\section*{Closure stiffness of wafer waviness at any ratio of wavelength to thickness}

\subsection*{Statement}

Two wafers face each other across a gap that varies about its mean as $A\cos kx$, with $k=2\pi/\lambda$. Each wafer is a linear elastic, isotropic layer of thickness $h_i$ in plane strain. Slopes are small, the outer faces carry no traction, and the facing surfaces carry no shear. Let $M=E/(1-\nu^2)$ and $q=kh$. The stiffness $S$ is the amplitude of normal traction (tension positive) divided by the amplitude of outward surface displacement:
\begin{equation}
S=\frac{Mk}{2}F(q),\qquad
F(q)=\frac{\sinh^2q-q^2}{\sinh q\cosh q+q}. \label{S}
\end{equation}
The elastic energy per area of the fully closed gap is
\begin{equation}
U=\frac{A^2}{4}\,\frac{S_1S_2}{S_1+S_2}. \label{U}
\end{equation}
For two equal wafers this becomes
\begin{equation}
U=\frac{A^2S}{8}=\frac{MkA^2}{16}F(q). \label{Ueq}
\end{equation}
The mean gap is removed by rigid translation, which stores no energy.

\subsection*{Dimensional analysis}

Linearity makes $U$ proportional to $A^2$. For equal wafers the remaining quantities are $M$, $k$, $h$ and the pure number $\nu$, so that
\begin{equation}
U=MkA^2\,\Phi(kh,\nu).
\end{equation}
Equation (\ref{Ueq}) gives $\Phi=F(q)/16$, without $\nu$. With the local exponent $m=d\ln F/d\ln q$,
\begin{equation}
\frac{\partial\ln U}{\partial\ln h}=m,\qquad
\frac{\partial\ln U}{\partial\ln\lambda}=-(1+m),
\end{equation}
where $h$ is the common thickness.

\subsection*{Limits and leading corrections}

\textbf{Long waves or thin wafers,} $q\to0$:
\begin{equation}
F=\frac{q^3}{6}\left[1-\frac{q^2}{5}+O(q^4)\right],\qquad
S=\frac{Mh^3k^4}{12}\left[1-\frac{q^2}{5}+O(q^4)\right]. \label{thin}
\end{equation}
The leading term is the plate stiffness $Dk^4$ with $D=Mh^3/12$. Here $m=3-2q^2/5+O(q^4)$, and for equal wafers $U\to MA^2h^3k^4/96$.

\textbf{Short waves or thick wafers,} $q\to\infty$:
\begin{equation}
F=1-(4q^2+4q+2)e^{-2q}+O(q^3e^{-4q}). \label{thick}
\end{equation}
The leading term gives the half-space stiffness $Mk/2$. Here $m\simeq8q^3e^{-2q}$, and for equal wafers $U\to MA^2k/16$.

\textbf{Unequal wafers.} If $S_2\ll S_1$, through a smaller thickness or modulus,
\begin{equation}
\frac{S_1S_2}{S_1+S_2}=S_2\left[1-\frac{S_2}{S_1}+O\!\left(\frac{S_2^2}{S_1^2}\right)\right], \label{soft}
\end{equation}
so the softer wafer sets the energy. If instead one of two equal wafers is replaced by a half-space of the same modulus, $U$ is multiplied by $2/(1+F)$. This factor tends to 2 for $q\to0$ and to 1 for $q\to\infty$.

\textbf{Amplitude.} Let $W$ be the work of adhesion per area. The fully closed state has lower energy than the open, undeformed state when $U<W$. For equal wafers this means $A<A_c$, with
\begin{equation}
A_c=\sqrt{\frac{8W}{S}}=4\sqrt{\frac{W}{MkF(q)}}. \label{Ac}
\end{equation}
Thus $A_c\propto\lambda^2h^{-3/2}$ for $q\to0$, with correction factor $1+q^2/10$. For $q\to\infty$, $A_c\propto\lambda^{1/2}$, with correction factor $1+(2q^2+2q+1)e^{-2q}$.

\subsection*{Crossovers}

The leading terms of (\ref{thin}) and (\ref{thick}) meet at
\begin{equation}
q_*=6^{1/3},\qquad \lambda_*=\frac{2\pi h}{6^{1/3}}.
\end{equation}
Numerically, $q_*=$ 1.82 and $F(q_*)=$ 0.503. Two further marks describe the width of the transition. $F$ equals $9/10$ of the plate term at $q=$ 0.718, and $9/10$ of the half-space term at $q=$ 3.13. In amplitude the crossover is $A_c$; between two wafers of equal modulus it lies at $h_1=h_2$, where $S_1=S_2$.

The dimensionless stiffness $F=2S/(Mk)$ is plotted against $q=kh$, the only parameter on which it depends, together with its plate and half-space terms. The full result follows the plate term at small $q$ and the half-space term at large $q$, and it stays below both. It falls furthest below the lower of the two at their crossing $q_*$, where it is 0.503 of their common value.

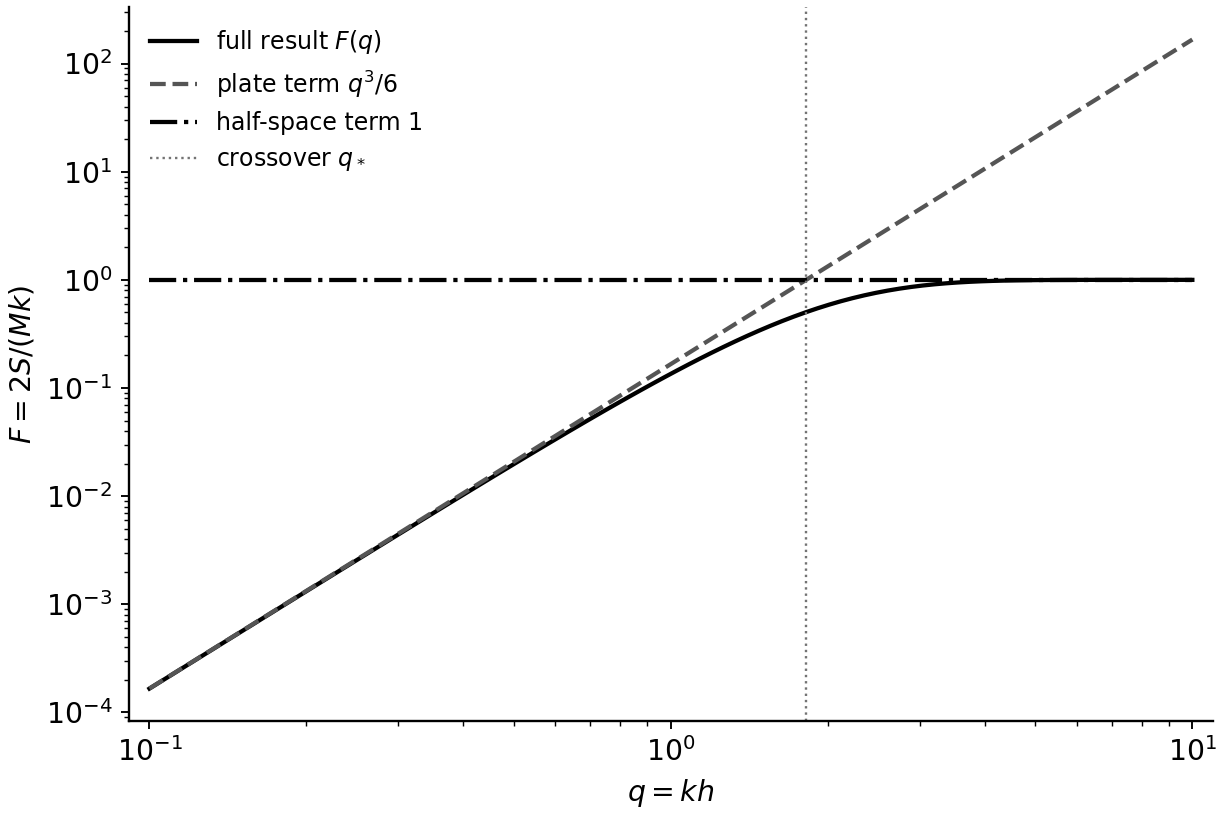

\subsection*{Numbers for silicon wafers}

Take $\lambda=$ 2 mm and two wafers with $h=$ 775 µm. The isotropic model is given the plane-strain bending modulus of a silicon (001) plate with the wavevector along [110]:
\begin{equation}
M=\frac{C_{11}+C_{12}+2C_{44}}{2}-\frac{C_{12}^2}{C_{11}}. \label{M}
\end{equation}
The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018) give $M=$ 170 GPa. The gap amplitude is assumed to be $A=$ 20 nm, and the work of adhesion is assumed to be $W=$ 0.1 J/m². The energies below are those of this model.

The setting has $q=$ 2.43 and $F=$ 0.747, while the crossover wavelength is 2.68 mm. The two nine-tenths marks correspond to wavelengths of 6.78 mm and 1.55 mm, and the setting lies between them. The plate term alone would overstate the stiffness by a factor of 3.22, and the half-space term by a factor of 1.34.

Each wafer has $S=$ 199 MPa/µm. Closure costs $U=$ 9.95 mJ/m² and requires a traction amplitude $SA/2=$ 1.99 MPa. The limiting amplitude is $A_c=$ 63.4 nm, so the assumed gap satisfies $U<W$.

\begin{center}
\begin{tabular}{cccccc}
$\lambda$ (mm) & $q$ & $F$ & $q^3/6$ & $m$ & $U$ (mJ/m²)\\
\hline
1 & 4.87 & 0.993 & 19.2 & 0.0547 & 26.5\\
2 & 2.43 & 0.747 & 2.41 & 1.01 & 9.95\\
5 & 0.974 & 0.126 & 0.154 & 2.60 & 0.674\\
20 & 0.243 & 0.00238 & 0.00241 & 2.98 & 0.00317
\end{tabular}
\end{center}

At 2 mm, replacing one wafer by a half-space multiplies $U$ by 1.14. Thinning one wafer to an assumed 50 µm before closure, at the same gap amplitude, lowers $U$ to 0.0171 mJ/m².

\subsection*{Proofs}

\textbf{Stiffness.} Let $z$ run from the free outer face, $z=0$, to the facing surface, $z=h$, and put $\zeta=kz$. The Airy function $\phi=B\,g(\zeta)\cos kx$ gives
\begin{equation}
\sigma_{zz}=-k^2Bg\cos kx,\quad
\sigma_{xz}=k^2Bg'\sin kx,\quad
\sigma_{xx}=k^2Bg''\cos kx .
\end{equation}
Compatibility requires $g''''-2g''+g=0$. The conditions $g(0)=g'(0)=0$ and $g'(q)=0$ are met by
\begin{equation}
g=(\sinh q+q\cosh q)(\zeta\cosh\zeta-\sinh\zeta)-q\sinh q\;\zeta\sinh\zeta .
\end{equation}
Direct differentiation at the facing surface yields
\begin{equation}
g(q)=-(\sinh^2q-q^2),\qquad g'''(q)=2(\sinh q\cosh q+q). \label{ends}
\end{equation}
Let $u$ and $v$ be the displacements along $x$ and $z$. Zero shear at $z=h$ means $\partial_xv=-\partial_zu$, hence $\partial_x^2v=-\partial_z\varepsilon_{xx}$. In plane strain,
\begin{equation}
M\varepsilon_{xx}=\sigma_{xx}-\frac{\nu}{1-\nu}\sigma_{zz}.
\end{equation}
Equilibrium gives $\partial_z\sigma_{zz}=-\partial_x\sigma_{xz}=0$ at that surface, so the term with $\nu$ drops out:
\begin{equation}
\partial_x^2v=-\frac{1}{M}\,\partial_z\sigma_{xx}.
\end{equation}
The displacement amplitude is therefore $V=kBg'''(q)/M$. Dividing the traction amplitude $-k^2Bg(q)$ by $V$ and inserting (\ref{ends}) gives (\ref{S}).

\textbf{Energy.} Closure requires outward displacement amplitudes $w_1+w_2=A$. Normal traction is equal on both surfaces, so $S_1w_1=S_2w_2$ and
\begin{equation}
w_1=\frac{AS_2}{S_1+S_2},\qquad w_2=\frac{AS_1}{S_1+S_2}.
\end{equation}
The linear work contributes a factor $1/2$, and the mean of $\cos^2kx$ another $1/2$. Hence $U=(S_1w_1^2+S_2w_2^2)/4$, which is (\ref{U}).

\textbf{Expansions.} For small $q$,
\begin{equation}
\sinh^2q-q^2=\frac{q^4}{3}\left(1+\frac{2q^2}{15}+\dots\right),\quad
\sinh q\cosh q+q=2q\left(1+\frac{q^2}{3}+\dots\right),
\end{equation}
and $2/15-1/3=-1/5$ gives (\ref{thin}). For large $q$, the numerator and denominator of $F$ are $e^{2q}/4$ times
\begin{equation}
1-(4q^2+2)e^{-2q}+e^{-4q}\quad\text{and}\quad 1+4qe^{-2q}-e^{-4q},
\end{equation}
whose quotient gives (\ref{thick}). Logarithmic differentiation yields the limits of $m$. The corrections to $A_c$ follow from $F^{-1/2}$.

\textbf{Bending modulus.} For unit strain along [110] and no strain along the in-plane normal to it, the stress along [110] is $(C_{11}+C_{12}+2C_{44})/2+C_{12}e$, where $e$ is the strain through the thickness. Zero stress on the plate faces requires $C_{12}+C_{11}e=0$. Eliminating $e$ gives (\ref{M}).